# Rms error of a surface-temperature map when the high cosine modes are dropped

## Question

I compute the steady surface temperature of a GaAs amplifier die by expanding the heat flux of its fingers in cosines. Each flux coefficient is multiplied by a transfer function $G(s)$ of the die, where $s$ is the lateral wavenumber, and the products are summed. I stop the sum at a cutoff $s_c$.

The fingers are narrow, so much of the flux sits in modes that I drop. Can I bound the rms temperature error without computing the dropped modes? I suspect that it is at most $G(s_c)$ times the rms dropped flux, and that $G(s_c)$ is about $1/(k s_c)$ when $s_c t\gg 1$. Why would that hold, and what does it say about the fingers themselves?

My model die has these data:

- length $a$ = 400 µm along $x$, width $b$ = 100 µm along $y$, thickness $t$ = 100 µm;
- assumed thermal conductivity $k$ = 50 W/(m K);
- assumed heat transfer coefficient $h$ = 10⁵ W/(m² K) from the back face to the heat sink;
- four parallel fingers that span the whole width $b$, each with a heated strip of width $w$ = 2 µm, at a pitch $p$ = 40 µm, centred on the die;
- a power $P$ = 50 mW per finger, spread evenly over its strip.

I keep the modes $\cos(m\pi x/a)$ with $m<M$, where $M$ = 60.

## Answer

Your bound holds. Two facts carry it: the cosines are orthogonal, so squared errors add mode by mode, and $G$ falls as $s$ grows, so no dropped mode is amplified more than $G(s_c)$. The second fact needs a proof, given in step 3.

### Premises and conventions

The die fills $0<x<a$, $0<y<b$, $0<z<t$, with $z=0$ at the heated surface and $z$ pointing into the die. $T$ is the temperature rise above the heat sink. I assume:

1. a steady state, a uniform, isotropic and temperature-independent $k>0$, and no heating inside the volume, so $\nabla^2T=0$;
2. adiabatic side faces, so the normal derivative of $T$ vanishes there;
3. a prescribed flux into the top, $-k\,\partial_zT=q(x,y)$ at $z=0$, with $q$ square integrable;
4. a uniform $h$ with $0<h<\infty$ at the back, $-k\,\partial_zT=hT$ at $z=t$.

The boundary conditions are understood for the lateral averages formed below, so $q$ may jump at a finger edge. Angle brackets denote the average over the die area,

$$\langle f\rangle=\frac1{ab}\int_0^a\!\!\int_0^b f\,dy\,dx ,$$

and the rms value of $f$ is $\|f\|=\sqrt{\langle f^2\rangle}$.

The modes are

$$\varphi_{mn}=\epsilon_m\epsilon_n\cos\frac{m\pi x}{a}\cos\frac{n\pi y}{b},\qquad \epsilon_0=1,\quad \epsilon_{m\ge1}=\sqrt2 ,$$

with $m,n=0,1,2,\dots$ and wavenumber

$$s_{mn}=\pi\sqrt{\frac{m^2}{a^2}+\frac{n^2}{b^2}} .$$

The factors $\epsilon$ make them orthonormal: $\langle\varphi_{mn}\varphi_{m'n'}\rangle$ is 1 for equal index pairs and 0 otherwise. They are also complete for square-integrable functions on the rectangle, so Parseval's theorem applies:

$$\langle f^2\rangle=\sum_{m,n}f_{mn}^2,\qquad f_{mn}=\langle f\varphi_{mn}\rangle .$$

### Step 1: each mode obeys its own equation in depth

Project the temperature on one mode, $\theta(z)=\langle T\varphi_{mn}\rangle$, and write $s$ for $s_{mn}$. Laplace's equation gives

$$\theta''=\langle(\partial_z^2T)\varphi_{mn}\rangle=-\langle(\partial_x^2T+\partial_y^2T)\varphi_{mn}\rangle .$$

Integrate by parts twice in the lateral directions. The boundary terms contain the normal derivative of $T$ or of $\varphi_{mn}$ at the side faces. Both vanish, so the derivatives move onto the mode:

$$\theta''=-\langle T(\partial_x^2+\partial_y^2)\varphi_{mn}\rangle=s^2\theta .$$

Projecting the top and bottom conditions in the same way gives

$$-k\theta'(0)=q_{mn},\qquad -k\theta'(t)=h\,\theta(t).$$

Modes therefore do not mix: $q_{mn}$ alone drives $\theta$.

### Step 2: the transfer function

For $s>0$ the general solution is

$$\theta=A\cosh s(t-z)+C\sinh s(t-z),$$

and its downward flux is

$$-k\theta'=ks\,[A\sinh s(t-z)+C\cosh s(t-z)] .$$

At $z=t$ the flux is $ksC$ and the temperature is $A$, so the back condition demands $C=hA/(ks)$. At $z=0$ the top condition then reads

$$A\,(ks\sinh st+h\cosh st)=q_{mn}.$$

The surface value is $\theta(0)=A\,[\cosh st+(h/ks)\sinh st]$. Eliminating $A$ and dividing numerator and denominator by $\cosh st$ gives $\theta(0)=G(s)\,q_{mn}$ with

$$G(s)=\frac1{ks}\,\frac{ks+h\tanh st}{ks\tanh st+h}.$$

For $s=0$ the profile is linear in $z$. The flux $q_{00}$ is then the same at every depth, and the two resistances add: $G(0)=t/k+1/h$. This is also the limit of the formula as $s\to0$.

### Step 3: $G$ decreases with $s$

Set $u=st$ and $B=ht/k$. Then $G=(t/k)F(u)$ with $F=N/D$ and

$$N=u\cosh u+B\sinh u,\qquad D=u\,(u\sinh u+B\cosh u).$$

Abbreviate $S=\sinh u$ and $C_h=\cosh u$. The derivatives are

$$N'=(1+B)C_h+uS,\qquad D'=2uS+u^2C_h+BC_h+BuS .$$

Multiplying out,

$$N'D=(1+2B)u^2SC_h+B(1+B)uC_h^2+u^3S^2,$$

$$ND'=(2+2B)u^2SC_h+B^2SC_h+u^3C_h^2+BuC_h^2+(2B+B^2)uS^2 .$$

Subtract, and use $C_h^2-S^2=1$ to combine the terms in $u^3$ and those in $B^2u$:

$$N'D-ND'=-(u^2+B^2)SC_h+B^2u-u^3-2BuS^2 .$$

The one positive term is $B^2u$. It is outweighed, because $SC_h=\tfrac12\sinh 2u\ge u$ for $u\ge0$, as the power series of $\sinh$ shows. Hence

$$N'D-ND'\le-2u^3-2BuS^2<0\qquad(u>0).$$

Since $F'=(N'D-ND')/D^2$, the function $G$ is strictly decreasing for $s>0$. This holds for every positive $k$, $t$ and $h$.

### Step 4: the error bound

Let $T_c$ be the truncated surface map,

$$T_c=\sum_{s_{mn}<s_c}G(s_{mn})\,q_{mn}\varphi_{mn},\qquad s_c>0,$$

and let $e=T(x,y,0)-T_c$ be its error. The coefficients of $e$ are zero for the kept modes and $G(s_{mn})q_{mn}$ for the omitted ones. Parseval's theorem gives

$$\langle e^2\rangle=\sum_{s_{mn}\ge s_c}G(s_{mn})^2q_{mn}^2 .$$

Every mode in this sum has $0<G(s_{mn})\le G(s_c)$ by step 3. Replace each factor by the largest allowed one:

$$\langle e^2\rangle\le G(s_c)^2\sum_{s_{mn}\ge s_c}q_{mn}^2=G(s_c)^2\,\langle q_{\rm om}^2\rangle ,$$

where $q_{\rm om}$ is the omitted part of the flux. The square root is the result:

$$\boxed{\;\|e\|\le G(s_c)\,\|q_{\rm om}\|\;}$$

The omitted modes need not be computed. Parseval's theorem for the whole flux turns their sum into a difference of known quantities:

$$\|q_{\rm om}\|^2=\langle q^2\rangle-\sum_{s_{mn}<s_c}q_{mn}^2 .$$

The factor $G(s_c)$ cannot be lowered for general fluxes when the die has a mode with $s_{mn}=s_c$. If the omitted flux consists of that mode alone, the two sides are equal. If no mode lies at $s_c$ itself, you may replace $s_c$ by the smallest omitted wavenumber, which makes the bound smaller.

### Step 5: the factor for a high cutoff

Write $\tau=\tanh st$, which lies between 0 and 1 for $s>0$. From the formula for $G$,

$$\frac1\tau-ksG=\frac{h(1-\tau^2)}{\tau(ks\tau+h)}>0,\qquad ksG-\tau=\frac{ks(1-\tau^2)}{ks\tau+h}>0 .$$

So the transfer function is enclosed from both sides:

$$\frac{\tanh st}{ks}<G(s)<\frac{\coth st}{ks}.$$

Both hyperbolic functions tend to 1 as $st\to\infty$. That proves $G(s_c)\simeq1/(ks_c)$ for $s_ct\gg1$. The larger of the two distances from 1 is $\coth st-1$, hence

$$|ks_cG(s_c)-1|<\frac{2}{e^{2s_ct}-1}.$$

The upper enclosure also gives a bound that does not contain $h$:

$$\|e\|\le\frac{\coth s_ct}{ks_c}\,\|q_{\rm om}\| .$$

You can use it when the cooling of the back face is uniform but its strength is unknown. To meet an rms tolerance $\varepsilon$, it suffices to raise $s_c$ until the right-hand side is at most $\varepsilon$.

Step 5 is illustrated here by $G(s)$ and its approximation $1/(ks)$, plotted against $st$ for the model die with $t$ = 100 µm, $k$ = 50 W/(m K) and $h$ = 10⁵ W/(m² K) held fixed. At small $st$ the transfer function levels off at $G(0)$, while $1/(ks)$ keeps rising. Beyond $st$ of about 3 the two curves can hardly be told apart, and your cutoff at $s_ct$ = 47.1 lies far inside that range.

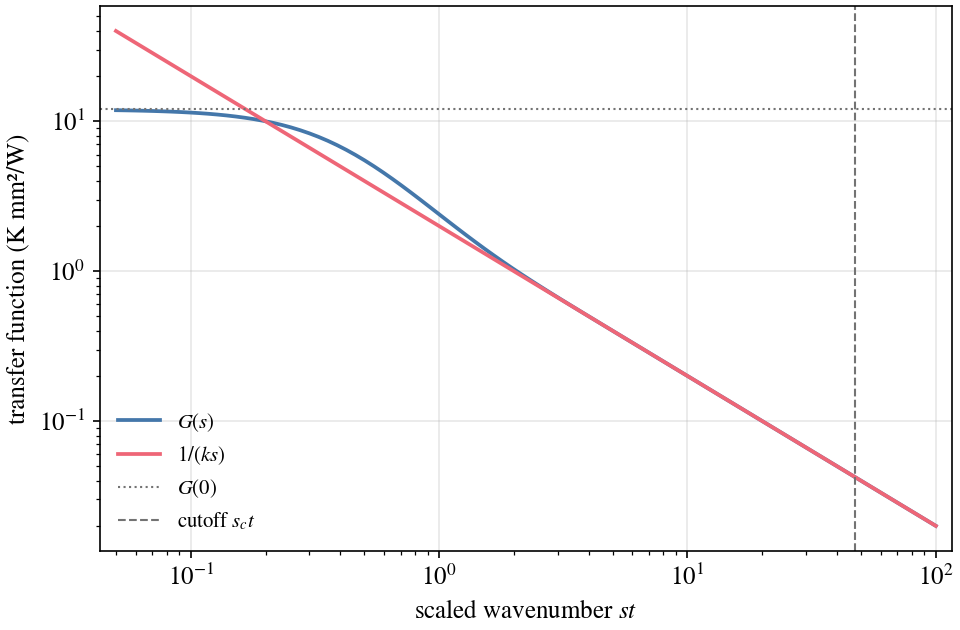

### Step 6: what it says about the fingers

The rms value is an average over the whole die, while a hot spot occupies a small part of it. Let $H$ be any part of the surface that covers a fraction $f$ of the area. The integral of $e^2$ over $H$ cannot exceed the integral over the die. Dividing by the area $fab$ of $H$ gives

$$\|e\|_H\le\frac{\|e\|}{\sqrt f}\le\frac{G(s_c)\,\|q_{\rm om}\|}{\sqrt f},$$

where $\|e\|_H$ is the rms error over $H$. For narrow fingers $f$ is small, so the guarantee on the fingers is weaker than the guarantee for the map by the factor $1/\sqrt f$. It still concerns an rms value over the fingers, not the error at a single point.

### Your amplifier

The numbers below belong to the model die, since its $k$ and $h$ are assumed.

**Flux coefficients.** The flux inside a strip is $q_0=P/(wb)$ = 250 W/mm², and it is zero elsewhere. The strips span the width, so $q$ does not depend on $y$ and all modes with $n\ge1$ in the $y$ direction have zero coefficients. The remaining wavenumbers are $s_m=m\pi/a$.

The strip centres lie at $a/2\pm p/2$ and $a/2\pm3p/2$. One strip centred at $x_j$ contributes

$$\frac{\sqrt2\,q_0}{a}\int_{x_j-w/2}^{x_j+w/2}\cos\frac{m\pi x}{a}\,dx=\frac{2\sqrt2\,q_0}{m\pi}\sin\frac{m\pi w}{2a}\cos\frac{m\pi x_j}{a}.$$

Two strips at $a/2\pm d$ have cosines that add to $2\cos(m\pi/2)\cos(m\pi d/a)$. This vanishes for odd $m$. For even $m=2\nu$ the four strips together give $q_{2\nu}=q_0\gamma_\nu$ with

$$\gamma_\nu=(-1)^\nu\frac{2\sqrt2}{\pi\nu}\sin\frac{\nu\pi w}{a}\left[\cos\frac{\nu\pi p}{a}+\cos\frac{3\nu\pi p}{a}\right].$$

**Omitted flux.** The strips cover the fraction $f=4w/a$ = 0.0200 of the surface. Thus $\langle q^2\rangle=fq_0^2$, and the mean flux is $q_{00}=fq_0$. With $M$ even,

$$\|q_{\rm om}\|=q_0\left[f-f^2-\sum_{\nu=1}^{M/2-1}\gamma_\nu^2\right]^{1/2}.$$

This evaluates to 30.1 W/mm², compared with 35.4 W/mm² for the rms value of the whole flux.

**Bound for the map.** The first omitted mode is $m=M$, so $s_c=M\pi/a$ and $s_ct$ = 47.1. The enclosure of step 5 puts $G(s_c)$ within a relative distance of 2.3 × 10⁻⁴¹ from $1/(ks_c)$. The factor is $G(s_c)$ = 0.0424 K mm²/W, and therefore

$\|e\|\le$ **1.28 K**.

For scale, the mean temperature rise of the surface is $G(0)\,q_{00}$ = 60 K.

**Check against the mode sum.** Sum the squared errors of the modes from $m=M$ up to, but not including, a second cutoff $M'$ = 402. Dropping the rest gives a lower limit for $\|e\|$. Bounding the rest by step 4, with $M'$ in place of $M$, gives an upper limit. The result is that $\|e\|$ lies between 0.6628 K and 0.6664 K, which is below the bound.

**Bound for the fingers.** With $H$ equal to the four heated strips, step 6 gives an rms error over the strips of at most 9.04 K.